\section{Second-order canonical perturbation theory in action-angle variables}

\subsection{Statement and conventions}

Let $(\theta,I)$ be angle-action variables with $d$ degrees of freedom, each angle having period $2\pi$, and let
\begin{equation}
H=h(I)+\varepsilon V(\theta,I),\qquad V=\sum_{k}V_k(I)\,e^{ik\cdot\theta},\qquad V_{-k}=V_k^{*},
\label{eq:H}
\end{equation}
with integer vectors $k$ and frequencies $\omega=\partial h/\partial I$. The functions $h$ and $V_k$ are smooth on the region of actions considered. The set $S$ of non-zero $k$ with $V_k\neq0$ is finite, and $|k\cdot\omega|$ has a positive lower bound there for each $k\in S$. The result is
\begin{equation}
K(J)=h+\varepsilon V_0-\frac{\varepsilon^2}{2}\sum_{k\in S}k\cdot\frac{\partial}{\partial J}\left[\frac{|V_k|^2}{k\cdot\omega}\right],
\label{eq:K}
\end{equation}
with all functions taken at $J$. The semiclassical levels through order $\varepsilon^2$ are
\begin{equation}
E_n=K(I_n),\qquad I_n=\hbar\left(n+\frac{\mu}{4}\right),
\label{eq:EBK}
\end{equation}
where $n$ is the vector of quantum numbers and $\mu$ the vector of Maslov indices of the basic loops on the torus. The first derivation is classical and quantises at the end. The second starts from the Rayleigh--Schr\"odinger sum and takes $\hbar\to0$ at fixed action.

\subsection{First derivation: Lie transformation}

The Poisson bracket is
\begin{equation}
\{f,g\}=\frac{\partial f}{\partial\theta}\cdot\frac{\partial g}{\partial I}-\frac{\partial f}{\partial I}\cdot\frac{\partial g}{\partial\theta}.
\end{equation}
Let the old variables $(\theta,I)$ be the image of new variables $(\varphi,J)$ under the flow of a generator $\chi=\varepsilon\chi_1+\varepsilon^2\chi_2$ for unit time. This map is canonical. With $L_\chi f=\{f,\chi\}$, the Hamiltonian in the new variables is $e^{L_\chi}H$, evaluated at $(\varphi,J)$. Its first two corrections are
\begin{align}
K_1&=V+\{h,\chi_1\},\label{eq:K1}\\
K_2&=\{h,\chi_2\}+\{V,\chi_1\}+\tfrac12\{\{h,\chi_1\},\chi_1\}.\label{eq:K2}
\end{align}

Because $h$ depends on the actions alone, $\{h,\chi_1\}=-\omega\cdot\partial\chi_1/\partial\varphi$. This term has zero angle average, so a $K_1$ independent of $\varphi$ must equal $V_0$. Equation~\eqref{eq:K1} is then solved by
\begin{equation}
\chi_1=\sum_{k\in S}\frac{V_k(J)}{i\,k\cdot\omega(J)}\,e^{ik\cdot\varphi}.
\label{eq:chi}
\end{equation}
Substituting $\{h,\chi_1\}=V_0-V$ in Eq.~\eqref{eq:K2} gives
\begin{equation}
K_2=\{h,\chi_2\}+\tfrac12\{V+V_0,\chi_1\}.
\label{eq:K2b}
\end{equation}
The generator $\chi_2$ removes the oscillating part of the last bracket. Its harmonics lie in $S$ or are sums of two members of $S$, and their divisors $k\cdot\omega$ are required to be bounded away from zero too. What remains is the angle average, written $\langle\cdot\rangle$. The bracket $\{V_0,\chi_1\}$ is a sum of angle derivatives of $\chi_1$ with coefficients independent of $\varphi$, so its average vanishes.

For the other bracket, integration by parts over the periodic angles gives
\begin{align}
\langle\{V,\chi_1\}\rangle
&=-\left\langle V\,\frac{\partial}{\partial J}\cdot\frac{\partial\chi_1}{\partial\varphi}
+\frac{\partial V}{\partial J}\cdot\frac{\partial\chi_1}{\partial\varphi}\right\rangle\nonumber\\
&=-\frac{\partial}{\partial J}\cdot\left\langle V\,\frac{\partial\chi_1}{\partial\varphi}\right\rangle .
\end{align}
By Eq.~\eqref{eq:chi}, the derivative $\partial\chi_1/\partial\varphi$ has Fourier coefficients $kV_k/(k\cdot\omega)$. Pairing them with $V_{-k}=V_k^*$ yields
\begin{equation}
K_2=-\frac12\,\frac{\partial}{\partial J}\cdot\sum_{k\in S}k\,\frac{|V_k|^2}{k\cdot\omega},
\end{equation}
which is the second-order term of Eq.~\eqref{eq:K}.

The generator is single-valued, so its flow preserves the loop integrals $\oint I\cdot d\theta$. Hence $J$ is the action vector of the deformed torus. The Einstein--Brillouin--Keller rule, applied to the Hamiltonian truncated after $\varepsilon^2$, sets $J=I_n$ and gives Eq.~\eqref{eq:EBK}.

\subsection{Second derivation: the Rayleigh--Schr\"odinger sum}

Let the unperturbed levels be $h(I_n)$ with eigenstates $|n\rangle$, and let the perturbation have the matrix elements
\begin{equation}
\langle n+k|\hat V|n\rangle=V_k\!\left(I_n+\tfrac12\hbar k\right)+O(\hbar^2)
\label{eq:matel}
\end{equation}
at fixed $I_n$. The midpoint argument follows from symmetric ordering. With $\hat I=-i\hbar\,\partial/\partial\theta$, states proportional to $e^{i(n+\mu/4)\cdot\theta}$ and the operator $e^{ik\cdot\theta/2}V_k(\hat I)e^{ik\cdot\theta/2}$, the first exponential raises the action by $\hbar k/2$ before $V_k$ acts, and the second completes the step to $n+k$.

The first-order energy is $\varepsilon\langle n|\hat V|n\rangle$, which tends to $\varepsilon V_0(I_n)$. For a non-degenerate level the second-order coefficient is
\begin{equation}
E_n^{(2)}=\sum_{k\in S}\frac{|\langle n+k|\hat V|n\rangle|^2}{h(I_n)-h(I_n+\hbar k)} .
\label{eq:RS}
\end{equation}
A Taylor expansion about the midpoint has no term of order $\hbar^2$:
\begin{equation}
h(I_n+\hbar k)-h(I_n)=\hbar\,k\cdot\omega\!\left(I_n+\tfrac12\hbar k\right)+O(\hbar^3).
\end{equation}
Define $g_k(I)=|V_k(I)|^2/[k\cdot\omega(I)]$. Then
\begin{equation}
E_n^{(2)}=-\frac1\hbar\sum_{k\in S}g_k\!\left(I_n+\tfrac12\hbar k\right)+O(\hbar).
\label{eq:gsum}
\end{equation}
Each term diverges as $1/\hbar$ if $g_k(I_n)\ne0$, but $g_{-k}=-g_k$. Relabelling $k\to-k$ and taking half the sum of both forms gives
\begin{equation}
E_n^{(2)}=-\frac1{2\hbar}\sum_{k\in S}\left[g_k\!\left(I_n+\tfrac12\hbar k\right)-g_k\!\left(I_n-\tfrac12\hbar k\right)\right]+O(\hbar).
\end{equation}
Now let $\hbar\to0$ while $n$ grows so that $I_n=I$ stays fixed. The difference becomes a directional derivative:
\begin{equation}
\lim_{\hbar\to0}E_n^{(2)}=-\frac12\sum_{k\in S}k\cdot\frac{\partial}{\partial I}\left[\frac{|V_k|^2}{k\cdot\omega}\right].
\end{equation}
This is again the second-order term of Eq.~\eqref{eq:K}. The action derivative is the remainder left when upward and downward transitions cancel at leading order.

\subsection{What each route assumes}

Both routes use smooth coefficients, finitely many harmonics and non-zero divisors for $k\in S$.

The Lie route further assumes non-zero divisors for the non-zero sums of two members of $S$, so that $\chi_2$ exists. It needs no matrix elements. Quantum mechanics enters through the Einstein--Brillouin--Keller rule for the tori of the truncated Hamiltonian, with the Maslov indices of the undeformed tori.

The Rayleigh--Schr\"odinger route assumes a non-degenerate unperturbed level, the spectrum $h(I_n)$ and the matrix elements in Eq.~\eqref{eq:matel}. It expands in $\varepsilon$ first and takes $\hbar\to0$ afterwards, at fixed interior action. It needs neither a canonical generator nor a quantisation rule for the perturbed tori.

\subsection{Cubic and quartic anharmonicity of a model N$_2$ vibration}

Take one stretching mode with mass-scaled canonical variables $Q,P$ and
\begin{equation}
H=\frac{\omega_0}{2}(P^2+Q^2)+\varepsilon(\alpha Q^3+\beta Q^4),\qquad Q=\sqrt{2I}\cos\theta .
\end{equation}
Here $h=\omega_0I$ and $\mu=2$. The Fourier coefficients are
\begin{equation}
\begin{aligned}
V_{\pm1}&=\tfrac38\alpha(2I)^{3/2}, & V_{\pm3}&=\tfrac18\alpha(2I)^{3/2},\\
V_0&=\tfrac32\beta I^2,\quad V_{\pm2}=\beta I^2, & V_{\pm4}&=\tfrac14\beta I^2 .
\end{aligned}
\end{equation}
Since $k\cdot\omega=k\omega_0$, the factors $k$ cancel in Eq.~\eqref{eq:K}. The sum of $|V_k|^2$ over $S$ is $\tfrac52\alpha^2J^3+\tfrac{17}{8}\beta^2J^4$, so
\begin{equation}
K=\omega_0J+\frac32\varepsilon\beta J^2-\frac{\varepsilon^2}{\omega_0}\left(\frac{15}{4}\alpha^2J^2+\frac{17}{4}\beta^2J^3\right).
\label{eq:KN}
\end{equation}

For the quantum sum, ladder operators give the squared matrix elements as functions of the midpoint action $A=I_n+\hbar k/2$:
\begin{equation}
\begin{aligned}
k=1:&\quad \tfrac98\alpha^2A^3, \qquad\quad k=3:\quad \tfrac18\alpha^2A(A^2-\hbar^2),\\
k=2:&\quad \beta^2A^2\left(A^2-\tfrac14\hbar^2\right),\\
k=4:&\quad \tfrac1{16}\beta^2\left(A^2-\tfrac14\hbar^2\right)\left(A^2-\tfrac94\hbar^2\right).
\end{aligned}
\end{equation}
They agree with Eq.~\eqref{eq:matel}. Inserting them in Eq.~\eqref{eq:RS}, with $J=I_n$, gives
\begin{equation}
E_n^{(2)}=-\frac1{\omega_0}\left[\alpha^2\left(\frac{15}{4}J^2+\frac{7}{16}\hbar^2\right)+\beta^2\left(\frac{17}{4}J^3+\frac{67}{16}\hbar^2J\right)\right],
\label{eq:RSN}
\end{equation}
whose limit $\hbar\to0$ at fixed $J$ is the second-order term of Eq.~\eqref{eq:KN}. The first-order energy is $\beta(\tfrac32J^2+\tfrac38\hbar^2)$.

The plot below shows the ratio of $E_n^{(2)}$ to its classical limit $K_2$ against $\hbar/J$ at fixed $J$, for a purely cubic and a purely quartic perturbation; in each case the ratio does not depend on the coupling or on $\omega_0$. Both curves approach 1 with zero slope as $\hbar/J\to0$, but the quartic one departs from it much faster. At the right edge, $\hbar/J=2$, which is the ground state, the ratios are 1.47 for the cubic and 4.94 for the quartic term.

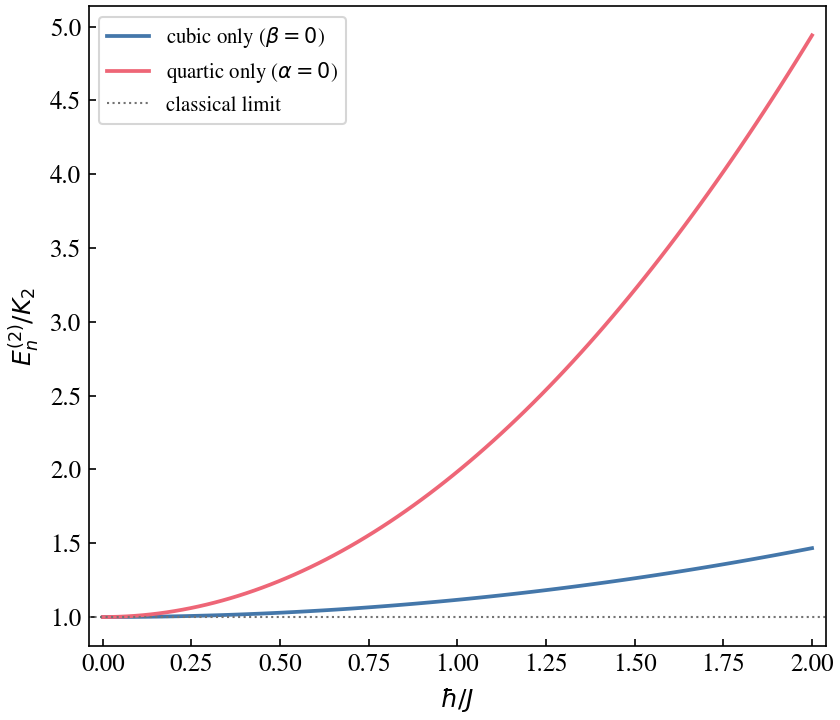

Set $\varepsilon=1$, $g_3=\alpha\hbar^{1/2}/\omega_0$ and $g_4=\beta\hbar/\omega_0$. For the transition $n=0\to1$, Eq.~\eqref{eq:KN} gives the wavenumber
\begin{equation}
\tilde\nu_{01}=\tilde\nu_0\left(1+3g_4-\frac{15}{2}g_3^2-\frac{221}{16}g_4^2\right).
\end{equation}
With the assumed model parameters $\tilde\nu_0=2400$ cm$^{-1}$, $g_3=-0.05$ and $g_4=0.003$, this is 2376.30 cm$^{-1}$. The Rayleigh--Schr\"odinger levels through second order give 2376.21 cm$^{-1}$. The constant terms cancel in this spacing, and the difference is $\tfrac{67}{16}g_4^2\tilde\nu_0$, from the term linear in $J$ in Eq.~\eqref{eq:RSN}.